# Temperature sensitivity of effusion flux

When the enthalpy needed to vaporize a molecule is much larger than $k_BT$, a small fractional change of cell temperature $T$ changes the effusion flux by a much larger fraction. For a vapour in equilibrium with its charge, the factor between the two is

$$S\equiv\frac{d\ln J}{d\ln T}=\frac{h}{k_BT}-\frac12 ,$$

where $J$ is the number of molecules leaving the aperture per area and time, and $h$ is the enthalpy per molecule needed to pass from the charge to the vapour at temperature $T$. For a solid charge, $h$ is the enthalpy of sublimation. A small fractional flux tolerance $\pm\varepsilon$ then allows a temperature error of $\pm\delta T$ with

$$\delta T=\frac{\varepsilon\,T}{h/(k_BT)-1/2}.$$

This page derives the rule, then checks it on a solid whose atoms each have one binding energy and one vibration frequency.

## Premises

- Charge and vapour share one temperature $T$, and the vapour has its equilibrium pressure $p$.
- The vapour is an ideal gas of a single species of mass $m$.
- The volume per molecule in the charge is neglected against that in the vapour.
- Molecules pass the thin aperture without colliding, and the aperture area is fixed.

## General derivation

**Flux from pressure.** The vapour density is $n=p/(k_BT)$. Averaging the outward velocity over the Maxwell distribution, with molecules moving towards the aperture alone contributing, gives

$$J=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi m k_BT}} .$$

Hence $d\ln J/d\ln T=d\ln p/d\ln T-1/2$.

**Pressure from enthalpy.** Along the coexistence line the chemical potentials of charge and vapour stay equal. This gives the Clapeyron equation $dp/dT=h/(T\,\Delta v)$, where $\Delta v$ is the gain in volume per molecule. With $\Delta v=k_BT/p$,

$$\frac{d\ln p}{d\ln T}=\frac{h}{k_BT}.$$

Subtracting $1/2$ gives $S$. The derivation doesn't require $h$ to be constant: the formula takes the value of $h$ at the operating temperature.

## The smallest model: one site, three equal modes

Take a solid of identical, independent sites, each holding one structureless atom. Adding an atom adds one site. The atom vibrates in three directions with the same angular frequency $\omega$. The energy $E_b$ lifts it from the bottom of its well to rest in vacuum, which is the zero of energy. The solid has no volume, so the third premise holds exactly.

### Equilibrium pressure

One mode has the partition function $\sum_n e^{-(n+1/2)\hbar\omega/k_BT}=1/(2\sinh z)$, with

$$z=\frac{\hbar\omega}{2k_BT}.$$

One site therefore contributes

$$q=\frac{e^{E_b/k_BT}}{(2\sinh z)^3},\qquad \mu_{\rm solid}=-k_BT\ln q .$$

The monatomic vapour has

$$\mu_{\rm gas}=k_BT\ln\frac{p\Lambda^3}{k_BT},\qquad \Lambda=\hbar\sqrt{\frac{2\pi}{mk_BT}} .$$

Setting the two equal gives

$$p=\frac{k_BT}{\Lambda^3}(2\sinh z)^3e^{-E_b/k_BT}.$$

Division by $\sqrt{2\pi mk_BT}$ gives the flux in closed form:

$$J=\frac{m(k_BT)^2}{4\pi^2\hbar^3}\,(2\sinh z)^3\,e^{-E_b/k_BT}.$$

### Sensitivity, found in two ways

*Directly from the flux.* Since $dz/d\ln T=-z$, differentiation gives

$$S=2-3z\coth z+\frac{E_b}{k_BT}.$$

*From the enthalpy.* An atom in the vapour has enthalpy $\tfrac52k_BT$. An atom in the solid has energy $-E_b+3k_BT\,z\coth z$. The difference is

$$h=E_b+\tfrac52k_BT-3k_BT\,z\coth z .$$

Dividing by $k_BT$ and subtracting $1/2$ reproduces the direct result identically, at every temperature and for every $E_b$ and $\omega$.

### Classical limit

For $\hbar\omega/k_BT\to0$, $z\coth z\to1$, and the model reduces to

$$h=E_b-\tfrac12k_BT,\qquad S=\frac{E_b}{k_BT}-1,\qquad \delta T=\frac{\varepsilon k_BT^2}{E_b-k_BT}.$$

The binding energy and the enthalpy are different quantities. Inserting $E_b$ in place of $h$ in the general formula would make $S$ too large by $1/2$ in this limit.

## Numbers for a model silicon dopant cell

The cell runs at 1450 K with atoms of mass 28.086 amu. The well depth is an assumed $E_b=$ 4.7 eV, so the results below belong to the model.

The vibration frequency is set by the Debye temperature of silicon, $\Theta_D=$ 645 K (compiled value, Råsander 2015, temperature not stated). A Debye spectrum, with mode density proportional to $\omega^2$ up to $\omega_D=k_B\Theta_D/\hbar$, has mean square frequency $\tfrac35\omega_D^2$. The model gives all modes this root-mean-square frequency:

$$\hbar\omega=\sqrt{\tfrac35}\,k_B\Theta_D .$$

| Quantity | Model value |
|---|---|
| $\hbar\omega$ | 43.1 meV |
| $k_BT$ | 125 meV |
| $h$ | 4.634 eV |
| $h/(k_BT)$ | 37.09 |
| $S$ | 36.59 |
| $p$ | 5.92 × 10⁻⁵ Pa |
| $J$ at the aperture | 7.74 × 10¹³ cm⁻² s⁻¹ |

For a flux tolerance of 1 %, the rule gives $\delta T=$ 0.396 K. Leaving out the $-1/2$ would make the calculated temperature band narrower by 1.3 %.

**From flux to doping.** Let $F$ be the dopant flux arriving at the wafer and $G$ the growth rate, as thickness per time. If every arriving dopant atom is incorporated, the dopant concentration is $N=F/G$. With fixed geometry $F$ is proportional to $J$, so at fixed $G$ the fractional doping error equals the fractional flux error. The same $\delta T$ then serves as the temperature tolerance for doping.

## Finite tolerances

The rule for $\delta T$ replaces the curve $J(T)$ by its tangent. The model also allows the temperature errors to be found from the full curve. Let $\delta T_+$ be the rise that multiplies the flux by $1+\varepsilon$, and $\delta T_-$ the fall that multiplies it by $1-\varepsilon$. Solving the closed flux formula for these temperatures gives:

| $\varepsilon$ | $\delta T$ from the rule (K) | $\delta T_+$ (K) | $\delta T_-$ (K) |
|---|---|---|---|
| 1 % | 0.3963 | 0.3945 | 0.3982 |
| 5 % | 1.982 | 1.936 | 2.030 |
| 10 % | 3.963 | 3.787 | 4.164 |

In each row $\delta T_+<\delta T<\delta T_-$. The order follows from the curvature of the flux. Differentiating the closed formula twice gives

$$\frac{T^2}{J}\frac{d^2J}{dT^2}=(S-1)^2+1-3\left(\frac{z}{\sinh z}\right)^2 .$$

Because $z/\sinh z\le1$, the right side is at least $(S-1)^2-2$. It is positive when $S>1+\sqrt2$. At the highest temperature used in the table, $S=$ 36.49, which meets this condition. The model also gives

$$T\frac{dS}{dT}=-(S-2)-3\left(\frac{z}{\sinh z}\right)^2 ,$$

so $S$ is larger still at lower temperatures. The curve $J(T)$ is thus convex throughout the range and lies above its tangent. A given rise in temperature adds more flux than the tangent predicts, and an equal fall removes less.

The full flux curve bends upwards away from its tangent on both sides of the operating temperature, while close to that point the two nearly coincide. Both are plotted relative to the flux at $T=$ 1450 K, against the temperature change $\Delta T$, with $E_b=$ 4.7 eV and $\hbar\omega=$ 43.1 meV held fixed.

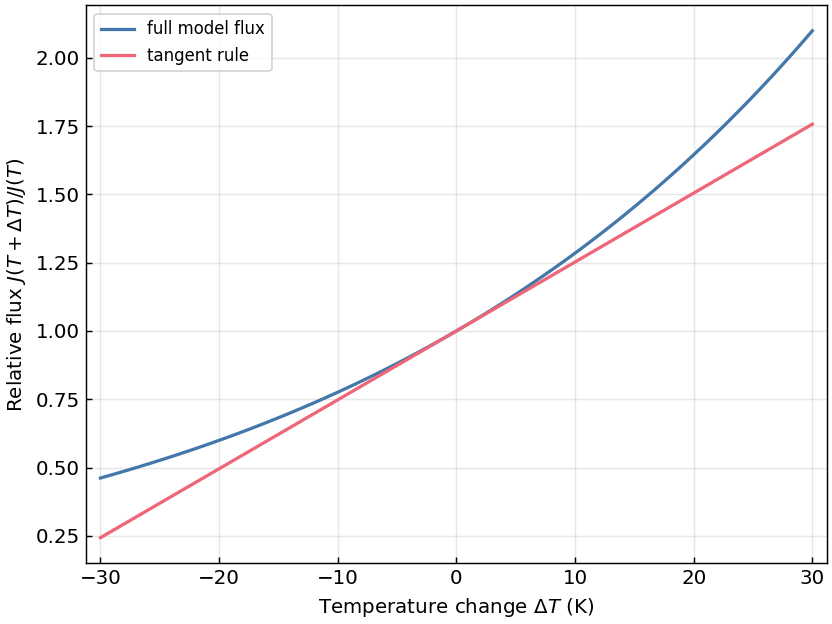

The widest symmetric temperature band that keeps the flux within $\pm\varepsilon$ therefore has half-width $\delta T_+$. As $\varepsilon\to0$, both finite errors approach the rule's $\delta T$, because the tangent and the curve have the same slope at $T$.

## Larger steps: halving the flux

For a large change, use the logarithm of the flux against $1/T$. Since $d(1/T)=-(1/T)\,d\ln T$, the apparent activation energy of the flux is

$$A\equiv-k_B\frac{d\ln J}{d(1/T)}=k_BT\,S=h-\tfrac12k_BT .$$

A plot of $\ln J$ against $1/T$ thus gives $A$, and $\tfrac12k_BT$ must be added to obtain $h$. In the model cell this addition is 62.5 meV.

Holding $A$ at its starting value gives the temperature $T_2$ for half the flux:

$$\frac1{T_2}=\frac1T+\frac{k_B\ln2}{A}.$$

Three calculations of the required fall in temperature can be compared:

| Method | Fall in temperature (K) |
|---|---|
| Tangent rule with $\varepsilon=1/2$ | 19.82 |
| Constant $A$ | 26.961 |
| Full model flux | 26.955 |

The tangent rule stops short of half flux, as convexity requires. The constant-$A$ estimate exceeds the full result by 0.0066 K. Its sign follows from

$$\frac{dA}{dT}=k_B\left[2-3\left(\frac{z}{\sinh z}\right)^2\right],$$

which is negative over this temperature interval. On cooling, $A$ rises, so a slightly smaller step in $1/T$ suffices to halve the flux.

## Using the rule

1. Take $h$ at the operating temperature, for the phase of the charge and the species in the vapour.
2. Calculate $S=h/(k_BT)-1/2$. If the known quantity is the slope energy $A$ of the flux, use $S=A/(k_BT)$ without a further subtraction.
3. For a small tolerance, set the temperature band to $\pm\varepsilon T/S$.
4. For a large change of flux, use the formula in $1/T$, with the logarithm of the desired flux ratio.